SMALL-CONVERSION SCALING OF EQUILIBRIUM DEPOSITION

1. Premises and notation

A closed system at fixed temperature T and total pressure P deposits a solid S by the single reaction

Σᵢ aᵢ Aᵢ(gas) = σ S(solid) + Σⱼ bⱼ Xⱼ(gas).   (1)

The index i runs over the gaseous reactants and j over the gaseous products. There is at least one of each, and all coefficients are positive. Write

r = Σᵢ aᵢ,   s = Σⱼ bⱼ,   Δν = s − r.

The gas is an ideal mixture. The solid is pure, and its molar Gibbs energy is taken as independent of pressure. The standard state of each gas is the pure ideal gas at the pressure P°. The reduced pressure is p = P/P°, and the equilibrium constant is K = exp(−ΔG°/RT), where ΔG° is the standard Gibbs energy of reaction (1) and R is the gas constant.

The feed is an amount n₀ of gas. It contains each reactant at a mole fraction yᵢ > 0 and no gaseous product; any remainder is inert. With ξ the extent of reaction, the reduced extent is x = ξ/n₀. The amount of solid formed is σn₀x, and the conversion of reactant i is ηᵢ = aᵢx/yᵢ.

2. Result

At small conversion the equilibrium value of x is

x₀ = [ K p^(−Δν) Πᵢ yᵢ^(aᵢ) / Πⱼ bⱼ^(bⱼ) ]^(1/s),   (2)

in the sense that x/x₀ → 1 when

ε = maxᵢ (aᵢx₀/yᵢ) → 0.   (3)

At fixed pressure and feed, this is the limit K → 0. At any conversion, the equilibrium extent is the single root in the interval 0 < x < minᵢ (yᵢ/aᵢ) of

x = x₀ f(x),   f(x) = [ (1 + xΔν)^(Δν) Πᵢ (1 − aᵢx/yᵢ)^(aᵢ) ]^(1/s).   (4)

At fixed feed the first correction to (2) is

x = x₀ [1 − c x₀ + O(x₀²)],   c = (Σᵢ aᵢ²/yᵢ − Δν²)/s.   (5)

If s ≤ 2r and ε < 1, the root lies in the interval

x₀ f(x₀) < x < x₀.   (6)

By (2), the yield at small conversion scales as K^(1/s) P^(−Δν/s). With the van 't Hoff equation and the standard reaction enthalpy ΔH°, the slope of ln x₀ against 1/T at fixed pressure and feed is −ΔH°/(sR). For SiCl₄ + 2 H₂ = Si + 4 HCl one has s = 4 and Δν = 1, so that

x₀ = (1/4) K^(1/4) p^(−1/4) y(SiCl₄)^(1/4) y(H₂)^(1/2).

The predicted deposit does not depend on how the equation is scaled. Multiplying all coefficients by λ turns K into K^λ, s into λs, and Πⱼ bⱼ^(bⱼ) into λ^(λs) times its former value raised to the power λ. Hence x₀ becomes x₀/λ while σ becomes λσ, and σx₀ is unchanged.

3. Boron from BCl₃ in H₂

For the reaction

BCl₃ + (3/2) H₂ = B + 3 HCl

the sums are r = 5/2, s = 3 and Δν = 1/2, so the condition s ≤ 2r is met. Let the feed have the mole fractions y of BCl₃ and 1 − y of H₂. Equations (2) and (5) give

x₀ = (1/3) K^(1/3) p^(−1/6) y^(1/3) (1 − y)^(1/2),   (7)

c = (1/3) [1/y + 9/(4(1 − y)) − 1/4].

The logarithm of x₀ is concave in y, and its derivative 1/(3y) − 1/(2(1 − y)) vanishes at y = 2/5. The stoichiometric feed therefore maximises x₀, the predicted boron per mole of feed. The predicted conversion of BCl₃ is η₀ = x₀/y, which varies as y^(−2/3) (1 − y)^(1/2) and equals ε for y ≤ 2/5.

Take a model system at T = 1000 K whose gas consists of BCl₃, H₂ and HCl, with P° = 100 kPa and an assumed ΔG° = 50 kJ/mol. Then K = 0.00245. All numbers below belong to this model. The table lists conversions of BCl₃: the scaling law, the corrected value (5), the lower bound in (6), and the root of (4).

y | P (kPa) | η₀ | η₀(1 − cx₀) | η₀f(x₀) | η from (4)
0.4 | 100 | 0.0641 | 0.0608 | 0.0608 | 0.0609
0.4 | 1 | 0.138 | 0.123 | 0.123 | 0.124
0.1 | 100 | 0.198 | 0.182 | 0.181 | 0.182
0.01 | 100 | 0.963 | 0.648 | 0.320 | 0.665

The scaling law exceeds the root by 5.2 % in the first row and by 45 % in the last. Between the first two rows the lower pressure multiplies x₀ by 2.15 and the root by 2.04. At y = 0.001 and P = 100 kPa, with the same K, equation (7) gives η₀ = 4.49, which exceeds complete conversion, while the root is η = 0.989. A small K thus does not replace the condition on ε, which also involves the pressure and the feed.

The scaling law lies just above the root of (4) near the stoichiometric feed, but rises past complete conversion as the BCl₃ is diluted, while the root levels off below 1. The figure shows the conversions against y at T = 1000 K, P = 100 kPa and K = 0.00245, over a range in which η₀ equals ε. The corrected value (5) stays close to the root until ε approaches 1, and then falls away below it.

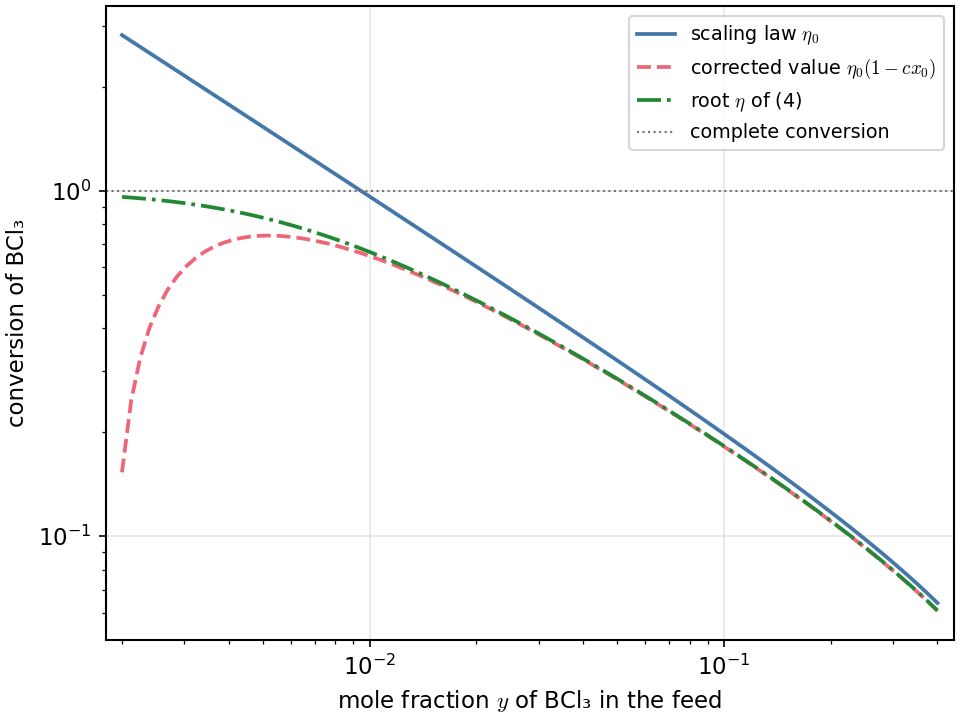

4. First derivation: chemical potentials and the law of mass action

Per mole of feed, the gas contains yᵢ − aᵢx of reactant i, bⱼx of product j, and 1 + xΔν in all. The amounts of the reacting gases are positive for

0 < x < x_max = minᵢ (yᵢ/aᵢ).

Summing aᵢx < yᵢ over the reactants shows that x < 1/r in this interval.

A gas k with the current mole fraction Yₖ has the chemical potential μₖ = μₖ° + RT ln(pYₖ), and the solid keeps its standard value. Adding the chemical potentials with the signed coefficients of (1) gives the slope of the Gibbs energy G:

dG/dξ = ΔG° + RT ln Q = RT ln(Q/K),

Q = p^(Δν) x^s Πⱼ bⱼ^(bⱼ) / [ (1 + xΔν)^(Δν) Πᵢ (yᵢ − aᵢx)^(aᵢ) ].   (8)

Existence and uniqueness. Q tends to zero as x → 0 and to infinity as x → x_max. Its logarithmic derivative is

d ln Q/dx = s/x + Σᵢ aᵢ²/(yᵢ − aᵢx) − Δν²/(1 + xΔν).

Since s/x = Σⱼ bⱼ²/(bⱼx), the first two terms together are the sum, over the reacting gases, of the squared coefficient divided by the amount. These amounts add up to at most 1 + xΔν. By the Cauchy–Schwarz inequality the sum is therefore at least (r + s)²/(1 + xΔν), which exceeds the third term because r + s > |Δν|. So Q increases strictly on 0 < x < x_max, the equation Q = K has one root in this interval, and G has its minimum at that root.

Reduction to (4). Take the factor yᵢ^(aᵢ) out of each reactant term of (8) and divide by K. The factors independent of x combine to x₀^(−s), with x₀ as defined in (2), and

Q/K = [ x / (x₀ f(x)) ]^s.

The condition Q = K is therefore equation (4).

The limit. Each reactant factor in f is less than 1. The factor (1 + xΔν)^(Δν) does not decrease with x, for either sign of Δν, and at x = 1/r it equals (s/r)^(Δν). Hence f ≤ (s/r)^(Δν/s), and (4) gives

ηᵢ ≤ ε (s/r)^(Δν/s).

All conversions thus vanish with ε. So does x, because rx = Σᵢ yᵢηᵢ ≤ maxᵢ ηᵢ. Every factor of f then tends to 1, and x/x₀ = f(x) → 1. This proves (2) under the condition (3).

The first correction. Differentiating the logarithm of f gives

−s d ln f/dx = Σᵢ aᵢ²/(yᵢ − aᵢx) − Δν²/(1 + xΔν).   (9)

At x = 0 the right side is sc, so f(x) = 1 − cx + O(x²). Inserting this in (4), and replacing x by x₀ in the correction term, gives (5).

The bounds. For x > 0 the Cauchy–Schwarz inequality, applied to the reactants alone, gives

Σᵢ aᵢ²/(yᵢ − aᵢx) ≥ r²/(1 − rx) > r²/(1 + xΔν).

If s ≤ 2r, then Δν² ≤ r², the right side of (9) is positive, and f decreases strictly from f(0) = 1. The root obeys x = x₀f(x) < x₀. If also ε < 1, then x₀ < x_max, so f(x₀) is defined and is less than f(x). This gives x > x₀f(x₀) and completes (6).

A system that starts from the feed and reacts continuously without raising G cannot pass the minimum of G. For s ≤ 2r, the amount σn₀x₀ is therefore an upper bound on its deposit.

5. Second derivation: counting reaction events

Scale (1) so that all coefficients are whole numbers; by section 2 this leaves the predicted deposit unchanged. Let the feed contain N₀ molecules. After m reaction events the gas holds Nᵢ = yᵢN₀ − aᵢm molecules of reactant i, Nⱼ = bⱼm of product j, and N = N₀ + mΔν in all. The solid holds σm formula units. The integer m fluctuates, and the reduced extent is its mean per feed molecule, x = ⟨m⟩/N₀.

The weights. Put β = 1/(k_B T), with k_B the Boltzmann constant. Let qₖ be the partition function of one molecule of gas k per unit volume, and let each formula unit of the solid contribute a factor z_S, all on a common zero of energy. At fixed T and P the probability of m is proportional to the isothermal–isobaric partition function

Z(m) = z_S^(σm) ∫₀^∞ βP e^(−βPV) Πₖ [ (qₖV)^(Nₖ)/Nₖ! ] dV,

where V is the gas volume and k includes any inert gas. The integral of βP e^(−βPV) V^N is N!/(βP)^N. With zₖ = qₖ/(βP°) this gives

Z(m) = z_S^(σm) N! p^(−N) Πₖ [ zₖ^(Nₖ)/Nₖ! ].

For one pure gas at p = 1 the partition function is zₖ^N, so its standard molar Gibbs energy is −RT ln zₖ. That of the solid is −RT ln z_S. The combination z_S^σ Πⱼ zⱼ^(bⱼ)/Πᵢ zᵢ^(aᵢ) is therefore K, and

Z(m)/Z(0) = K^m p^(−mΔν) [ (N₀ + mΔν)!/N₀! ] Πᵢ [ (yᵢN₀)!/(yᵢN₀ − aᵢm)! ] / Πⱼ (bⱼm)!.   (10)

One step. In the ratio Z(m)/Z(m − 1), the factorials of reactant i leave aᵢ factors, each differing from yᵢN₀ by a fraction of at most aᵢm/(yᵢN₀). The factorial of the total leaves |Δν| factors, in the denominator if Δν is negative, each differing from N₀ by a fraction of at most |Δν|m/N₀. The product factorials leave the divisor

Πⱼ (bⱼm)(bⱼm − 1)…(bⱼm − bⱼ + 1) = D(m) Πⱼ bⱼ^(bⱼ),

D(m) = Πⱼ [ m (m − 1/bⱼ) … (m − (bⱼ − 1)/bⱼ) ].

The polynomial D has s factors. It obeys D(0) = 0 and, for m ≥ 1,

(m − 1)^s < D(m) ≤ m^s.   (11)

Small conversion now enters as the premise of an undepleted feed: the reactant factors are given their feed values yᵢN₀, the factors of the total are given the value N₀, and m runs over all non-negative integers. The powers of N₀ combine to N₀^(r + Δν) = N₀^s. The resulting weights w(m) satisfy

D(m) w(m) = M^s w(m − 1),   (12)

M^s = N₀^s K p^(−Δν) Πᵢ yᵢ^(aᵢ) / Πⱼ bⱼ^(bⱼ).

Comparison with (2) shows that M = N₀x₀. The ratio of successive weights tends to zero as m grows, so their sum and all their moments converge. Normalise the sum to 1.

Upper bound on the mean. Summing (12) over m ≥ 1 and using D(0) = 0 gives

⟨D(m)⟩ = M^s.

Let t = max(m − 1, 0). By (11), t^s ≤ D(m) for every m. The function t^s is convex, so Jensen's inequality gives ⟨t⟩^s ≤ ⟨t^s⟩ ≤ M^s. Since m ≤ t + 1, it follows that ⟨m⟩ ≤ M + 1.

Lower bound on the mean. Write (12) as w(m + 1) = M^s w(m)/D(m + 1) and sum over m ≥ 0:

M^s ⟨1/D(m + 1)⟩ = 1 − w(0) < 1.

By (11), 1/D(m + 1) ≥ (m + 1)^(−s). This function of m is convex, so its mean is at least (⟨m⟩ + 1)^(−s). Hence M < ⟨m⟩ + 1.

Dividing both bounds by N₀ gives

|⟨m⟩/N₀ − x₀| ≤ 1/N₀.   (13)

For N₀ → ∞ the reduced extent is x₀, which is the result (2).

For the boron model the whole-number equation is 2 BCl₃ + 3 H₂ = 2 B + 6 HCl. Its constant is the square of the K of section 3, and the weights are w(m) ∝ (6M)^(6m)/(6m)!. With N₀ = 1000, y = 0.4 and P = 100 kPa, one finds M = 12.81, and direct summation gives ⟨m⟩ = 12.81. The weights (10), which retain the depletion of the feed, give ⟨m⟩ = 12.2. The root of (4) corresponds to 12.2 events.

6. What each route assumes

Both routes assume the premises of section 1: equilibrium in a closed system at fixed T and P, a single reaction, an ideal gas, a pure solid whose Gibbs energy does not depend on pressure, and a feed free of gaseous products. The last premise produces the exponent 1/s. It makes the amount of every product proportional to the extent, which gives the factor x^s in (8) and the s factors of D(m) in (12).

The first route assumes a macroscopic system with a continuous extent, the minimum principle for G, and the logarithmic form of the chemical potentials. It takes K as a given number and needs neither a molecular model nor whole-number coefficients. It makes no assumption about the size of the conversion in reaching (4). The criterion (3) and the correction (5) follow from that equation, and the bounds (6) follow with the added conditions s ≤ 2r and ε < 1.

The second route assumes Boltzmann statistics for independent, indistinguishable gas molecules, whole-number coefficients, and the same factor z_S for every formula unit of the solid. It uses neither the balance of chemical potentials nor the minimisation of G. It takes the undepleted feed as a premise in passing from (10) to (12), so the bound (13) measures the effect of finite N₀ within that premise and contains no depletion term. The limit N₀ → ∞ then yields (2).